\section{Largest crystal carried by a seed neck}

A crystal pulled from the melt hangs from its seed through a neck of diameter $d$. If the axial tensile stress in the neck may nowhere exceed an allowable value $\sigma_a$, the neck carries in static equilibrium at most the mass
\begin{equation}
M_{\max}=\frac{\pi d^{2}\sigma_a}{4g}
\label{eq:claimM}
\end{equation}
when the melt exerts no force on the crystal. A cylindrical body of diameter $D$ and density $\rho_s$, taken as the whole suspended mass, then has at most the length
\begin{equation}
L_{0}=\left(\frac{d}{D}\right)^{2}\frac{\sigma_a}{\rho_s g}.
\label{eq:claimL}
\end{equation}
The derivation first balances the forces on the suspended part, with the melt included. It then bounds the load, shows that a uniform stress reaches the bound, and converts mass to length.

\subsection{Premises and conventions}

\begin{enumerate}
\item The crystal, the melt and the gas are at rest. Gravity has the uniform magnitude $g$ and points downward; the $z$ axis points upward.
\item The neck is a straight vertical circular cylinder of diameter $d$, length $\ell$ and cross-section $A=\pi d^{2}/4$. Its lower end is at $z=0$ and its upper end at $z=\ell$.
\item The solid has the uniform density $\rho_s$. The gas has the uniform pressure $p_0$; its weight and the surface stress of the solid are neglected.
\item Tension is positive. Stresses are counted from the ambient state: if $\sigma^{\rm true}_{ij}$ is the full stress, then $\sigma_{ij}=\sigma^{\rm true}_{ij}+p_0\delta_{ij}$. A solid surface in contact with gas alone is therefore free of traction in terms of $\sigma_{ij}$.
\item The neck is admissible if $\sigma_{zz}\le\sigma_a$ at each of its points. The seed and its holder are taken to support whatever load the neck transmits.
\item Forces are balanced on the undeformed geometry, as in linear elasticity.
\end{enumerate}

While the crystal touches the melt, its lower face is taken as a horizontal disc of diameter $D$ at height $h\ge 0$ above the distant flat melt surface. The melt has density $\rho_l$ and surface tension $\gamma$. At the edge of the disc the meniscus runs downward and outward, at an angle $\beta$ to the vertical with $0\le\beta<\pi/2$.

\subsection{Force balance on the suspended part}

Cut the neck at a height $z$ and consider all the solid below the cut, of mass $M(z)$. Let the lower boundary of this free body pass through the melt immediately below the solid. The mass of the enclosed liquid layer tends to zero with its thickness, so the layer adds no weight, while the boundary cuts both the liquid and the meniscus.

Hydrostatics gives the liquid pressure at the lower face. The pressure under the distant flat surface is $p_0$, and it decreases with height at the rate $\rho_l g$, so that
\begin{equation}
p_l=p_0-\rho_l g h .
\label{eq:pl}
\end{equation}
This pressure pushes the disc upward with the force $p_l\pi D^{2}/4$. The meniscus pulls along its own tangent with the force $\gamma$ per unit length of the edge. Its horizontal components cancel around the circle, and its vertical component is a downward force $\pi D\gamma\cos\beta$.

The gas acts on the remaining surface $S_g$ with the vertical force $-p_0\int_{S_g}n_z\,dS$, where $\mathbf n$ is the outward normal. For any closed surface $\oint n_z\,dS=0$. The cut contributes $+A$ to this integral and the lower disc contributes $-\pi D^{2}/4$, hence
\begin{equation}
\int_{S_g}n_z\,dS=\frac{\pi D^{2}}{4}-A .
\label{eq:gas}
\end{equation}
The sum of the vertical forces is zero:
\begin{equation}
\int_A\sigma^{\rm true}_{zz}\,dA-p_0\left(\frac{\pi D^{2}}{4}-A\right)+p_l\frac{\pi D^{2}}{4}-\pi D\gamma\cos\beta-M(z)g=0 .
\label{eq:sum}
\end{equation}
Insert Eq.~\eqref{eq:pl}. The terms $p_0\pi D^{2}/4$ cancel, and the remaining $p_0A$ combines with the first integral to give the stress counted from the ambient state. The result is
\begin{equation}
\int_A\sigma_{zz}\,dA=M(z)g+F_m,\qquad
F_m=\frac{\pi D^{2}}{4}\rho_l g h+\pi D\gamma\cos\beta .
\label{eq:balance}
\end{equation}
Both parts of $F_m$ are non-negative, so the attached melt adds to the load. After detachment the whole surface below the cut touches gas, the same steps apply without the liquid terms, and $F_m=0$.

\subsection{Upper bound on the mass}

The mass $M(z)$ increases with $z$, because a higher cut leaves more of the neck below it. The most heavily loaded section of the neck is therefore its upper end. Let $M=M(\ell)$ denote the total mass below that section, including the neck. The condition $\sigma_{zz}\le\sigma_a$, integrated over the section, gives
\begin{equation}
Mg+F_m=\int_A\sigma_{zz}\,dA\le\sigma_a\int_A dA=\frac{\pi d^{2}}{4}\sigma_a .
\label{eq:bound}
\end{equation}
Solving for the mass,
\begin{equation}
M\le\frac{\pi d^{2}\sigma_a}{4g}-\frac{F_m}{g}.
\label{eq:massmelt}
\end{equation}
For $F_m=0$ the right-hand side is $M_{\max}$ of Eq.~\eqref{eq:claimM}. This step uses no elastic law and no assumption about how the stress is distributed. A non-uniform distribution with the same resultant has a maximum above its mean and reaches $\sigma_a$ at a smaller load. For a continuous stress, equality in Eq.~\eqref{eq:bound} requires $\sigma_{zz}=\sigma_a$ over the whole upper section. The uniform-stress limit is thus the most favourable distribution.

Sections through the cone below the neck have a larger area and less mass beneath them. Equation~\eqref{eq:balance}, applied to such a section, gives a smaller mean stress than at the upper end of the neck.

\subsection{A stress field that reaches the bound}

It remains to show that an elastic neck can be in the required state. Let the neck be a homogeneous cubic crystal with a cube axis along $z$ and elastic constants $C_{11}$, $C_{12}$ and $C_{44}$. Let its end sections be loaded by uniform normal tractions, and let $M_c=M-\rho_sA\ell$ be the mass below the neck. Consider the field
\begin{equation}
\sigma_{zz}(z)=\sigma_0+\rho_s g z,\qquad \sigma_0=\frac{M_cg+F_m}{A},
\label{eq:field}
\end{equation}
with all other stress components zero.

This field satisfies the local equilibrium condition $\partial_z\sigma_{zz}-\rho_s g=0$. On the side of the cylinder $n_z=0$, so the traction $\sigma_{iz}n_z$ vanishes there. At the lower end the resultant is $A\sigma_0=M_cg+F_m$, as Eq.~\eqref{eq:balance} demands. At the upper end
\begin{equation}
\sigma_{zz}(\ell)=\frac{M_cg+F_m}{A}+\rho_s g\ell=\frac{Mg+F_m}{A}.
\label{eq:top}
\end{equation}

The strains follow from Hooke's law. By symmetry the two transverse strains are equal; call them $\varepsilon_t$. The absence of transverse stress requires
\begin{equation}
(C_{11}+C_{12})\varepsilon_t+C_{12}\varepsilon_{zz}=0,
\label{eq:transverse}
\end{equation}
so that $\varepsilon_t=-\nu\varepsilon_{zz}$ with $\nu=C_{12}/(C_{11}+C_{12})$. The axial stress is then
\begin{equation}
\sigma_{zz}=C_{11}\varepsilon_{zz}+2C_{12}\varepsilon_t=E\varepsilon_{zz},\qquad
E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}} .
\label{eq:young}
\end{equation}
These strains derive from the displacements
\begin{equation}
\begin{aligned}
u_x&=-\frac{\nu}{E}(\sigma_0+\rho_s g z)x,\qquad
u_y=-\frac{\nu}{E}(\sigma_0+\rho_s g z)y,\\
u_z&=\frac1E\left[\sigma_0z+\frac{\rho_s g z^{2}}{2}+\frac{\nu\rho_s g}{2}(x^{2}+y^{2})\right].
\end{aligned}
\label{eq:disp}
\end{equation}
Differentiation gives $\partial_zu_z=\sigma_{zz}/E$ and $\partial_xu_x=\partial_yu_y=-\nu\sigma_{zz}/E$. The shear strains vanish: $\partial_zu_x=-\nu\rho_s g x/E$ cancels $\partial_xu_z=+\nu\rho_s g x/E$, the same holds for $y$, and $u_x$ and $u_y$ do not depend on $y$ and $x$ respectively.

The field therefore meets equilibrium, the boundary tractions and Hooke's law with a continuous displacement. For $C_{11}>C_{12}$, $C_{11}+2C_{12}>0$ and $C_{44}>0$ the elastic energy is positive definite, and Kirchhoff's uniqueness theorem states that the stress under these tractions is the one in Eq.~\eqref{eq:field}. Its largest value is the one in Eq.~\eqref{eq:top}. Setting this value equal to $\sigma_a$ gives equality in Eq.~\eqref{eq:massmelt}, so the bound is attained.

At this limit $\sigma_0=\sigma_a-\rho_s g\ell$, and the displacement on the axis gives the elongation of the neck,
\begin{equation}
\Delta\ell=u_z(0,0,\ell)=\frac{\ell}{E}\left(\sigma_a-\frac{\rho_s g\ell}{2}\right).
\label{eq:elong}
\end{equation}

\subsection{From mass to length}

Let the suspended mass consist of a cylindrical body of diameter $D$ and length $L$, with the masses of the neck and the cones neglected and $F_m=0$. Then $M=\rho_s\pi D^{2}L/4$, and Eq.~\eqref{eq:bound} becomes
\begin{equation}
\rho_s g\frac{\pi D^{2}}{4}L\le\frac{\pi d^{2}}{4}\sigma_a .
\label{eq:cyl}
\end{equation}
Division by $\rho_s g\pi D^{2}/4$ gives $L\le L_0$ with $L_0$ from Eq.~\eqref{eq:claimL}. The factor $\sigma_a/(\rho_s g)$ is the length at which a uniform hanging rod reaches $\sigma_a$ at its top under its own weight. The factor $(d/D)^{2}$ is the ratio of the neck section to the body section. Read in the other direction, a body of length $L$ requires $d\ge D\sqrt{\rho_s gL/\sigma_a}$.

The neglected terms can be restored. Let the diameter grow linearly from $d$ to $D$ over the height $H_1$ of the seed cone. Its volume is
\begin{equation}
V_1=\int_0^{H_1}\frac{\pi}{4}\left[d+(D-d)\frac{s}{H_1}\right]^{2}ds
=\frac{\pi H_1}{12}\left(D^{2}+Dd+d^{2}\right).
\label{eq:cone}
\end{equation}
A tail cone that narrows linearly from $D$ to a point over the height $H_2$ has the volume $\pi D^{2}H_2/12$. Put $\delta=d/D$.

While the cylindrical body is attached to the melt there is no tail cone. Inserting the neck, the seed cone, the body and $F_m$ into Eq.~\eqref{eq:bound} and dividing by $\rho_s g\pi D^{2}/4$ gives $L\le L_{\rm att}$ with
\begin{equation}
L_{\rm att}=L_0-\delta^{2}\ell-\frac{H_1}{3}(1+\delta+\delta^{2})-\frac{\rho_l}{\rho_s}h-\frac{4\gamma\cos\beta}{\rho_s gD}.
\label{eq:Latt}
\end{equation}
After the tail cone is complete and the crystal is detached, the same division gives $L\le L_{\rm det}$ with
\begin{equation}
L_{\rm det}=L_0-\delta^{2}\ell-\frac{H_1}{3}(1+\delta+\delta^{2})-\frac{H_2}{3}.
\label{eq:Ldet}
\end{equation}
Each correction shortens the body, so $L_0$ is an upper bound in both states. A body that is to pass through both states must satisfy the smaller of the two limits.

\subsection{Effect of an off-axis load}

The uniform field requires the resultant load to act along the neck axis. Suppose instead that a detached crystal has its centre of mass at a horizontal distance $e$ from this axis, in the direction $x$, and that the holder supplies the reaction moment. Neglect the weight of the neck and write $F=Mg$. Balance of forces and of moments about the centre of the section requires
\begin{equation}
\int_A\sigma_{zz}\,dA=F,\qquad \int_Ax\,\sigma_{zz}\,dA=Fe .
\label{eq:moments}
\end{equation}
Take a stress linear in $x$, $\sigma_{zz}=a+bx$, with the other components zero. It does not depend on $z$, so it satisfies local equilibrium without body force, and it leaves the side of the cylinder free of traction. The strains are linear in the coordinates. The compatibility equations contain second derivatives of the strains and are therefore satisfied.

The integral of $x$ over the disc vanishes and that of $x^{2}$ is $I=\pi d^{4}/64$. Equation~\eqref{eq:moments} thus gives $a=F/A$ and $b=Fe/I$, or
\begin{equation}
\sigma_{zz}=\frac{4F}{\pi d^{2}}\left(1+\frac{16ex}{d^{2}}\right).
\label{eq:bend}
\end{equation}
The maximum lies at $x=d/2$ and exceeds the mean by the factor $1+8e/d$. Setting it equal to $\sigma_a$ yields
\begin{equation}
M_e=\frac{M_{\max}}{1+8e/d}.
\label{eq:Me}
\end{equation}
For $e=0$ the axial result returns. An offset of $d/8$ halves the permitted mass.

\subsection{Numerical illustration: a 5 mm neck and a 300 mm crystal}

Consider a model silicon crystal with $d=$ 5 mm, $D=$ 300 mm and $g=$ 9.81 m\,s$^{-2}$. The allowable stress is assumed to be 100 MPa and the solid density is assumed to be 2300 kg\,m$^{-3}$. Equations~\eqref{eq:claimM} and \eqref{eq:claimL} give
\begin{equation}
M_{\max}=200\ \mathrm{kg},\qquad L_0=1.23\ \mathrm{m}.
\label{eq:numbers}
\end{equation}
The corresponding force in the neck is 1963 N. The hanging-rod length $\sigma_a/(\rho_s g)$ is 4.43 km, and the section ratio $(D/d)^{2}=$ 3600 reduces it to $L_0$.

For the corrections, assume a neck length of 200 mm, a seed cone of height 150 mm and a tail cone of height 200 mm. Assume further a melt density of 2500 kg\,m$^{-3}$, a meniscus height of 7 mm, a surface tension of 0.8 N\,m$^{-1}$ and an angle $\beta=$ 0.2 rad. The lengths subtracted from $L_0$ are then:

\begin{center}
\begin{tabular}{lr}
Contribution & Length (mm)\\
\hline
Neck, $\delta^{2}\ell$ & 0.0556\\
Seed cone & 50.8\\
Tail cone, $H_2/3$ & 66.7\\
Melt column, $\rho_lh/\rho_s$ & 7.61\\
Surface tension & 0.463
\end{tabular}
\end{center}

The limits are $L_{\rm att}=$ 1.17 m for the attached body and $L_{\rm det}=$ 1.11 m for the finished, detached crystal. The second is the smaller, so it sets the body length that is admissible in both states.

The neck diameter $d$ is varied in the figure, which shows the three length limits for $D=$ 300 mm and $\sigma_a=$ 100 MPa, with the densities, the neck length, the cone heights and the meniscus data held at the values above. All three limits rise steeply with $d$, while the gaps between them hardly change. The corrections therefore take a larger share of $L_0$ for a thin neck than for a thick one.

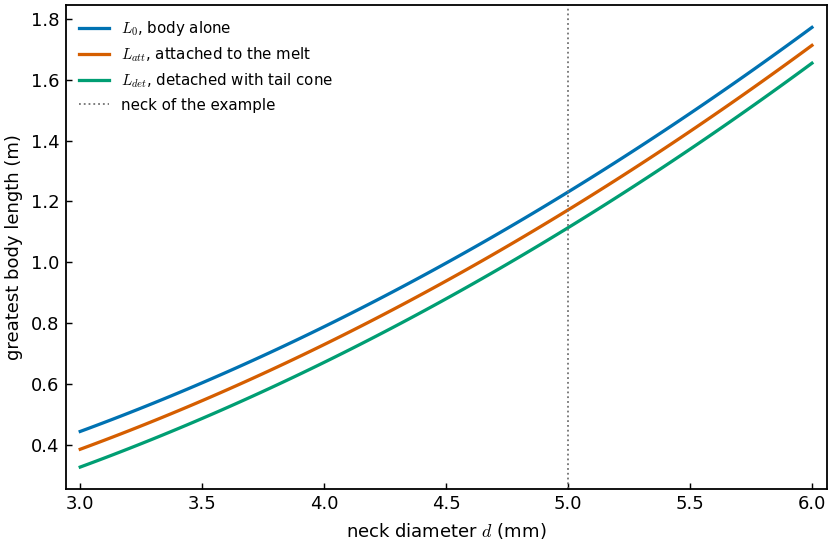

The elastic constants $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (compiled values, Oses 2018, temperature not stated) satisfy the stability conditions. With the neck axis along a cube axis they give $E=$ 130 GPa. In this model the strain at $\sigma_a$ is 0.0769 \%, the neck lengthens by 0.154 mm, and its section contracts to first order by the fraction $2\nu\sigma_a/E=$ 0.0428 \%.

An assumed offset $e=$ 0.1 mm of the centre of mass raises the peak stress by the factor 1.16. By Eq.~\eqref{eq:Me} the permitted mass falls from 200 kg to 173 kg.